# Andersen thermostat: canonical invariance and damping of velocity correlations

## 1. Premises and conventions

I consider $N$ classical point particles of equal mass $m$ in three dimensions, with positions $\mathbf r_i$ and velocities $\mathbf v_i$. I write $\Gamma$ for the set of all positions and velocities and $d\Gamma$ for its volume element. The energy is

$$H(\Gamma)=\sum_{i=1}^N \tfrac12 m\,|\mathbf v_i|^2+U(\mathbf r_1,\dots,\mathbf r_N), \tag{1}$$

and the force on particle $i$ is $\mathbf F_i=-\partial U/\partial\mathbf r_i$. The momenta are constant multiples of the velocities, so a density in momenta differs from a density in velocities by a constant factor, and I work with velocities throughout. The thermostat has temperature $T$, and $\beta=1/k_BT$.

**P1, potential.** $U$ is smooth and independent of time. The configuration space is connected, being a periodic box or the whole space, and $Z=\int e^{-\beta U}\,d^{3N}r$ is finite.

**P2, motion between collisions.** Between collisions the particles obey Newton's equations in continuous time, $\dot{\mathbf r}_i=\mathbf v_i$ and $m\dot{\mathbf v}_i=\mathbf F_i$, whose solutions I take to exist for all times.

**P3, collision times.** Each particle carries its own Poisson clock of rate $\nu>0$. The clocks are independent of one another and of $\Gamma$. Thus $\nu$ is the rate per particle, and the whole system suffers collisions at the rate $N\nu$.

**P4, collision rule.** When clock $i$ rings, all three components of $\mathbf v_i$ are replaced by a fresh draw, independent of everything before, from the Maxwell density

$$\phi(\mathbf v)=\left(\frac{\beta m}{2\pi}\right)^{3/2}e^{-\beta m|\mathbf v|^2/2}. \tag{2}$$

All positions and all other velocities stay as they were.

**P5, regularity.** The densities and observables that I use are smooth, the averages that I write are finite, and integrations by parts leave no boundary terms.

The plain letters $x$, $v$ and $F$ denote one Cartesian component of the position, velocity and force of one chosen particle. The Gaussian (2) is normalised, and each component has mean zero and variance $k_BT/m$. Every correlation function below refers to one component, so in an isotropic system the correlation of the full vector is three times as large.

## 2. The generator and the master equation

The waiting times of a Poisson clock have no memory, and the redrawn velocities are independent of the past, so $\Gamma(t)$ is a Markov process. I fix $\Gamma$ at time zero and follow an observable $A(\Gamma)$ over a short interval $\delta$. By P3 there are three cases:

- No clock rings, with probability $e^{-N\nu\delta}=1-N\nu\delta+O(\delta^2)$.
- Clock $i$ rings once and no other rings, with probability $\nu\delta\,e^{-N\nu\delta}=\nu\delta+O(\delta^2)$ for each $i$.
- Two or more rings occur, with total probability $O(\delta^2)$.

In the first case P2 and the chain rule change $A$ into $A+\delta\,LA+O(\delta^2)$, where

$$L=\sum_i\left(\mathbf v_i\cdot\frac{\partial}{\partial\mathbf r_i}+\frac{\mathbf F_i}{m}\cdot\frac{\partial}{\partial\mathbf v_i}\right) \tag{3}$$

is the Liouville operator. In the second case the Newtonian motion changes $A$ by $O(\delta)$, which becomes $O(\delta^2)$ after multiplication by the probability. The collision itself, averaged over the draw, replaces $A$ by

$$P_iA=\int d^3v'\,\phi(\mathbf v')\,A(\dots,\mathbf v_i=\mathbf v',\dots). \tag{4}$$

The function $P_iA$ does not depend on $\mathbf v_i$, and $P_i$ leaves unchanged any function that does not depend on $\mathbf v_i$. Adding the cases with their probabilities gives the conditional mean

$$\mathbb E[A(\Gamma(\delta))\mid\Gamma]=(1-N\nu\delta)(A+\delta\,LA)+\nu\delta\sum_iP_iA+O(\delta^2).$$

I subtract $A$, divide by $\delta$ and let $\delta\to0$, which gives the generator

$$G=L+\nu\sum_i(P_i-1). \tag{5}$$

By the Markov property the same step can be taken from the state reached at any later time, so for $t>0$

$$\frac{d}{dt}\,\mathbb E[A(\Gamma(t))\mid\Gamma(0)]=\mathbb E[(GA)(\Gamma(t))\mid\Gamma(0)]. \tag{6}$$

Averaging (6) over the initial state gives $\frac{d}{dt}\int fA\,d\Gamma=\int f\,GA\,d\Gamma$, where $f(\Gamma,t)$ is the probability density at time $t$. To obtain an equation for $f$, I move each part of $G$ from $A$ onto $f$.

In (3) the coefficient of each derivative is independent of the variable being differentiated. Integration by parts under P5 therefore gives

$$\int f\,LA\,d\Gamma=-\int A\,Lf\,d\Gamma. \tag{7}$$

For the collision part I insert (4) and exchange the names of the integration variables $\mathbf v_i$ and $\mathbf v'$:

$$\int f\,P_iA\,d\Gamma=\int A\,\phi(\mathbf v_i)\left[\int d^3v'\,f(\dots,\mathbf v_i=\mathbf v',\dots)\right]d\Gamma .$$

Since $A$ is arbitrary, the density obeys the master equation

$$\frac{\partial f}{\partial t}=-Lf+\nu\sum_i\left[\phi(\mathbf v_i)\int d^3v'\,f(\dots,\mathbf v_i=\mathbf v',\dots)-f\right]. \tag{8}$$

The first term in the bracket is the gain from collisions that end at $\mathbf v_i$, whatever the earlier velocity was. The second is the loss from collisions that start at $\mathbf v_i$.

## 3. The canonical density is invariant

Because the kinetic energy in (1) is a sum over particles, the normalised canonical density factorises:

$$f_{\rm eq}=\frac{e^{-\beta U}}{Z}\prod_j\phi(\mathbf v_j)\;\propto\;e^{-\beta H}. \tag{9}$$

I insert it into the two parts of (8) in turn. For the Newtonian part,

$$LH=\sum_i\left(-\mathbf v_i\cdot\mathbf F_i+\frac{\mathbf F_i}{m}\cdot m\mathbf v_i\right)=0,$$

and since $L$ is a first-order differential operator, $Lf_{\rm eq}=-\beta f_{\rm eq}\,LH=0$.

For the collision part, integrating (9) over the velocity of particle $i$ removes the factor $\phi(\mathbf v_i)$, because that factor is normalised. Multiplying by $\phi(\mathbf v_i)$ restores it. The gain term thus equals $f_{\rm eq}$ and cancels the loss term, separately for each $i$.

Both parts vanish by themselves, so

$$f(\Gamma,0)=f_{\rm eq}\quad\Longrightarrow\quad f(\Gamma,t)=f_{\rm eq}\quad\text{for all }t\ge0, \tag{10}$$

for every rate $\nu$ and every potential admitted by P1. From here on $\langle\cdots\rangle$ denotes the average over $f_{\rm eq}$, or over the process started from $f_{\rm eq}$. Equal-time averages in this state are independent of $\nu$.

The energy of a single trajectory does change at collisions. With $K$ the kinetic energy, $P_i$ replaces $\tfrac12m|\mathbf v_i|^2$ by $\tfrac32k_BT$ and leaves the rest of $H$ alone, so

$$GH=\nu\left(\tfrac32Nk_BT-K\right). \tag{11}$$

By (6), the thermostat supplies energy on average when the mean kinetic energy is below $\tfrac32Nk_BT$ and removes energy when it is above.

## 4. The invariant density is unique

To see whether (8) has another stationary solution, I write $f=f_{\rm eq}\,h$, where $\langle h\rangle=1$, and I admit the densities for which $\langle h^2\rangle$ is finite and P5 holds. Since $Lf_{\rm eq}=0$, I have $Lf=f_{\rm eq}Lh$. By the factorisation (9), the gain term of particle $i$ equals $f_{\rm eq}P_ih$. Equation (8) becomes

$$\frac{\partial h}{\partial t}=-Lh+\nu\sum_i(P_i-1)h. \tag{12}$$

I measure the distance from equilibrium by $\chi^2=\langle(h-1)^2\rangle=\langle h^2\rangle-1$. Multiplying (12) by $2h$ and averaging gives

$$\frac{d\chi^2}{dt}=-\langle L(h^2)\rangle+2\nu\sum_i\left(\langle h\,P_ih\rangle-\langle h^2\rangle\right).$$

The first term is zero by (7) and $Lf_{\rm eq}=0$. In the second I carry out the average over $\mathbf v_i$ first. That average is the operation $P_i$, and $P_ih$ does not depend on $\mathbf v_i$, so $\langle h\,P_ih\rangle=\langle(P_ih)^2\rangle$. Expanding the square then shows that $\langle(h-P_ih)^2\rangle=\langle h^2\rangle-\langle h\,P_ih\rangle$, and therefore

$$\frac{d\chi^2}{dt}=-2\nu\sum_i\left\langle(h-P_ih)^2\right\rangle\le0. \tag{13}$$

The distance $\chi^2$ cannot grow. For a stationary density the left side of (13) is zero, which forces $h=P_ih$ for every $i$, so $h$ is independent of all velocities. Equation (12) then reduces to $\sum_i\mathbf v_i\cdot\partial h/\partial\mathbf r_i=0$ for all values of the velocities, so every position derivative of $h$ vanishes. On a connected configuration space $h$ is constant, and normalisation makes it 1. Within the admitted class, $f_{\rm eq}$ is the unique stationary density.

## 5. Equations for correlation functions

For $t\ge0$ I define $C_{AB}(t)=\langle A(t)B(0)\rangle$, with the abbreviations $C_v=C_{vv}$ and $C_x=C_{xx}$. The rules P2 to P4 do not depend on time and $f_{\rm eq}$ is invariant, so the process is stationary and

$$\langle v(t_1)v(t_2)\rangle=C_v(|t_1-t_2|).$$

Multiplying (6) by $B(\Gamma(0))$ and averaging over $f_{\rm eq}$ gives

$$\frac{d}{dt}C_{AB}(t)=\langle(GA)(t)\,B(0)\rangle,\qquad t>0. \tag{14}$$

I need $G$ acting on $x$ and on $v$. No collision changes a position, so every $P_i$ leaves $x$ unchanged. The operator $P_i$ of the chosen particle turns $v$ into its Maxwell mean, zero, while those of the other particles leave $v$ unchanged. With (3) and (5),

$$Gx=v,\qquad Gv=\frac Fm-\nu v. \tag{15}$$

The collisions thus enter the mean motion as a friction force $-m\nu v$.

In the state (9) the velocities are independent of the positions and have mean zero. Hence

$$\langle v^2\rangle=\frac{k_BT}{m},\qquad\langle xv\rangle=0,\qquad\langle Fv\rangle=0. \tag{16}$$

Putting $A=B=v$ in (14) and letting $t\to0$ from above, I obtain for any admitted potential

$$C_v(0)=\frac{k_BT}{m},\qquad C_v'(0^+)=-\nu\,\frac{k_BT}{m}. \tag{17}$$

The even function $C_v(|t|)$ therefore has a cusp at the origin, and the collision rate can be read from it as $\nu=-C_v'(0^+)/C_v(0)$.

## 6. The free particle

### Velocity correlation

I set $U=0$ in a periodic box, so that $Z$ is finite. Equations (14) and (15) give $C_v'=-\nu C_v$, and with (17)

$$C_v(t)=\frac{k_BT}{m}\,e^{-\nu t},\qquad t\ge0. \tag{18}$$

The same result follows from P3 and P4 without the generator. With probability $e^{-\nu t}$ the particle has had no collision up to time $t$, and then $v(t)v(0)=v(0)^2$, whose mean is $k_BT/m$. Otherwise $v(t)$ is a fresh draw, independent of $v(0)$ and of mean zero, and it contributes nothing.

### Diffusion coefficient

I define the displacement as $\Delta x(t)=\int_0^tv(t')\,dt'$, so that it is not folded back into the box. Its mean square is a double integral of $C_v(|t_1-t_2|)$ over the square $0\le t_1,t_2\le t$. The two halves of the square on either side of the diagonal contribute equally, and in each half the pairs with time difference $\tau$ have the weight $t-\tau$. Thus

$$\langle\Delta x^2\rangle=2\int_0^t(t-\tau)\,C_v(\tau)\,d\tau=\frac{2k_BT}{m\nu^2}\left(\nu t-1+e^{-\nu t}\right). \tag{19}$$

As $\nu t\to0$ the bracket behaves as $\nu^2t^2/2$, and the motion is ballistic, with $\langle\Delta x^2\rangle\sim(k_BT/m)\,t^2$. I define the diffusion coefficient as the long-time limit of $\langle\Delta x^2\rangle/2t$. From (19),

$$D=\frac{k_BT}{m\nu}=\int_0^\infty C_v(\tau)\,d\tau. \tag{20}$$

I check the factor by counting flights. The duration of a flight between two collisions is exponentially distributed, with mean $1/\nu$ and mean square $2/\nu^2$, and it is independent of the velocity. The displacements in successive flights are then independent, each with mean zero and variance $2k_BT/(m\nu^2)$. At $\nu$ flights per unit time the variance grows at the long-time rate $2k_BT/(m\nu)$, which is $2D$.

At a finite time, (19) provides two estimates of $D$, a ratio and a slope:

$$\frac{\langle\Delta x^2\rangle}{2t}=D\left(1-\frac{1-e^{-\nu t}}{\nu t}\right),\qquad \frac12\frac{d\langle\Delta x^2\rangle}{dt}=D\left(1-e^{-\nu t}\right). \tag{21}$$

Both lie below $D$. The relative deficit of the ratio decays as $1/(\nu t)$, and that of the slope as $e^{-\nu t}$.

### Interacting particles in a periodic box

The exponential law carries over to one collective variable when $U$ is nonzero but unchanged by a common translation of all particles. The forces then sum to zero. For one component $V$ of the centre-of-mass velocity, summing (15) over the particles gives $GV=-\nu V$. The $N$ velocities are independent in the state (9), so $\langle V^2\rangle=k_BT/(Nm)$ and

$$\langle V(t)V(0)\rangle=\frac{k_BT}{Nm}\,e^{-\nu t}. \tag{22}$$

The total momentum, which Newton's equations conserve for such a potential, loses its correlation at the rate $\nu$ whatever the strength of the interactions.

## 7. The harmonic oscillator

### Equation of motion of the correlation

I now place non-interacting particles in the whole space, each in the well $\tfrac12m\omega^2|\mathbf r|^2$ with $\omega>0$. The force is $F=-m\omega^2x$, so (15) closes on the pair $x$, $v$. Taking $B=v$ in (14), first with $A=x$ and then with $A=v$, gives

$$C_{xv}'=C_v,\qquad C_v'=-\omega^2C_{xv}-\nu C_v .$$

I differentiate the second equation and insert the first:

$$C_v''+\nu\,C_v'+\omega^2C_v=0,\qquad t>0. \tag{23}$$

Its initial values are those of (17).

Taking $B=x$ instead gives $C_x'=C_{vx}$ and $C_{vx}'=-\omega^2C_x-\nu C_{vx}$, so $C_x$ also obeys (23). Its initial values differ: the Gaussian weight $e^{-\beta m\omega^2x^2/2}$ gives $C_x(0)=k_BT/(m\omega^2)$, and (16) gives $C_x'(0)=0$.

### Solutions

A trial solution $e^{-\lambda t}$ requires $\lambda^2-\nu\lambda+\omega^2=0$, with the roots

$$\lambda_\pm=\frac\nu2\pm\sqrt{\frac{\nu^2}{4}-\omega^2}. \tag{24}$$

For $\nu<2\omega$ the roots are complex, and I put $\Omega=\sqrt{\omega^2-\nu^2/4}$. The general solution $e^{-\nu t/2}(a\cos\Omega t+b\sin\Omega t)$ has the initial value $a$ and the initial slope $\Omega b-\nu a/2$. The slope $-\nu a$ of the velocity correlation requires $b=-\nu a/2\Omega$, and the zero slope of the position correlation requires $b=+\nu a/2\Omega$. Therefore

$$C_v(t)=\frac{k_BT}{m}\,e^{-\nu t/2}\left(\cos\Omega t-\frac{\nu}{2\Omega}\sin\Omega t\right), \tag{25}$$

$$C_x(t)=\frac{k_BT}{m\omega^2}\,e^{-\nu t/2}\left(\cos\Omega t+\frac{\nu}{2\Omega}\sin\Omega t\right). \tag{26}$$

The envelope decays at the rate $\nu/2$, half the rate of the free particle. The velocity correlation first changes sign at

$$t_0=\frac1\Omega\arctan\frac{2\Omega}{\nu}. \tag{27}$$

For $\nu=2\omega$ the roots coincide, the general solution is $(a+bt)e^{-\omega t}$, and (17) gives

$$C_v(t)=\frac{k_BT}{m}\,(1-\omega t)\,e^{-\omega t}. \tag{28}$$

For $\nu>2\omega$ both roots are real and positive. Using $\lambda_++\lambda_-=\nu$ to match (17), I find

$$C_v(t)=\frac{k_BT}{m}\,\frac{\lambda_+e^{-\lambda_+t}-\lambda_-e^{-\lambda_-t}}{\lambda_+-\lambda_-}. \tag{29}$$

As $\omega\to0$ at fixed $t$, $\lambda_+\to\nu$ and $\lambda_-\to0$, and (29) returns the free result (18).

The slowest decay rate equals $\nu/2$ for $\nu\le2\omega$ and rises with $\nu$. Beyond that point it is $\lambda_-=\omega^2/\lambda_+$, which falls with $\nu$ and behaves as $\omega^2/\nu$ when $\nu/\omega\to\infty$. Its largest value is therefore $\omega$, reached at $\nu=2\omega$, and more frequent collisions than that slow the long-time decay of $C_x$ and $C_v$.

### Spectrum

Let $\hat C(s)=\int_0^\infty e^{-st}C_v(t)\,dt$. Both roots (24) have positive real parts, so the integral converges for $\operatorname{Re}s\ge0$. Transforming (23) gives

$$(s^2+\nu s+\omega^2)\,\hat C=(s+\nu)\,C_v(0)+C_v'(0^+).$$

By (17) the terms in $\nu$ on the right cancel, leaving

$$\hat C(s)=\frac{k_BT}{m}\,\frac{s}{s^2+\nu s+\omega^2}. \tag{30}$$

At $s=0$ this vanishes, so the time integral of $C_v$ is zero in the well. I define the spectrum at angular frequency $w$ as $S(w)=\int_{-\infty}^\infty C_v(|t|)\,e^{iwt}\,dt=2\operatorname{Re}\hat C(iw)$, which gives

$$S(w)=\frac{2k_BT}{m}\,\frac{\nu w^2}{(\omega^2-w^2)^2+\nu^2w^2}. \tag{31}$$

Dividing numerator and denominator by $\nu^2w^2$ shows that for $w>0$ the maximum lies at $w=\omega$, for every $\nu$, with height $2k_BT/(m\nu)$. Half this height is reached where $|\omega^2-w^2|=\nu w$, that is, at $w=\sqrt{\omega^2+\nu^2/4}\pm\nu/2$. The collisions thus broaden the oscillator line to a full width at half maximum of $\nu$ in angular frequency and leave its peak in place.

## 8. Range of validity

The invariance (10) and the initial values (17) rest on P1 to P5, and the uniqueness argument adds a finite $\langle h^2\rangle$. All correlation functions refer to the process started from $f_{\rm eq}$. Equations (18) to (21) add $U=0$, equation (22) adds translation invariance, and (23) to (31) add a harmonic well without interactions.

## 9. Numerical illustration: dilute nitrogen

I model dilute N₂ as non-interacting point particles, each standing for the centre of mass of one molecule, with $m$ = 28.014 amu. The thermostat has $T$ = 300 K and $\nu$ = 1 ps⁻¹.

The velocity correlation starts from $k_BT/m$ = 8.90 × 10⁴ m²/s², which corresponds to a root-mean-square velocity component of 298 m/s. By (18) it decays with the time constant $1/\nu$ = 1.0 ps. The mean speed of the Maxwell density is $\sqrt{8k_BT/\pi m}$ = 476 m/s. Speed and flight duration are independent, so the mean flight length is the mean speed divided by $\nu$, or 0.476 nm. Equation (20) gives

$D$ = 8.90 × 10⁻⁸ m²/s = 0.0890 nm²/ps.

This coefficient belongs to the thermostatted model: doubling $\nu$ halves it and leaves every equal-time average unchanged. By (21), the relative deficit of the slope estimate falls to 0.01 at $t$ = 4.61 ps, while the ratio estimate needs $t$ = 100 ps to reach the same value.

For the last column of the table I hold the same particles in a model well with an assumed angular frequency $\omega$ = 2 ps⁻¹. Since $\nu<2\omega$, equation (25) applies, with $\Omega$ = 1.94 ps⁻¹. The three columns for the free gas follow from (18), (19) and (21).

| $t$ (ps) | $C_v/C_v(0)$, free | $\langle\Delta x^2\rangle$ (nm²), free | $\langle\Delta x^2\rangle/2Dt$, free | $C_v/C_v(0)$, in the well |
|---|---|---|---|---|
| 0.5 | 0.6065 | 0.0190 | 0.213 | 0.2757 |
| 1 | 0.3679 | 0.0655 | 0.368 | -0.3631 |
| 2 | 0.1353 | 0.202 | 0.568 | -0.2104 |
| 5 | 0.0067 | 0.714 | 0.801 | -0.0740 |

In the model well the velocity correlation first changes sign at $t_0$ = 0.681 ps by (27), and its envelope decays with the time constant $2/\nu$ = 2.0 ps. Both times depend on the collision rate, whereas the root-mean-square distance from the centre of the well along one axis, $\sqrt{k_BT/m\omega^2}$ = 0.149 nm, is fixed by the canonical density (9) and is the same for every $\nu$.

In the well the velocity correlation dips below zero at each collision rate, as its vanishing time integral requires, and the dip becomes shallower as $\nu$ grows. The figure shows $C_v(t)/C_v(0)$ at fixed $\omega$ = 2 ps⁻¹, from (25) for $\nu$ = 1 ps⁻¹, from (28) for $\nu=2\omega$ and from (29) for $\nu=4\omega$. The free result (18) for $\nu$ = 1 ps⁻¹ starts with the same slope as the oscillating curve, in agreement with (17), but stays positive.

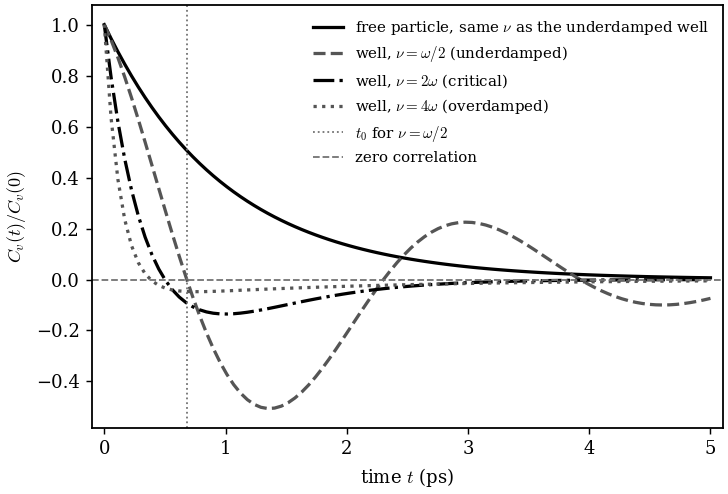

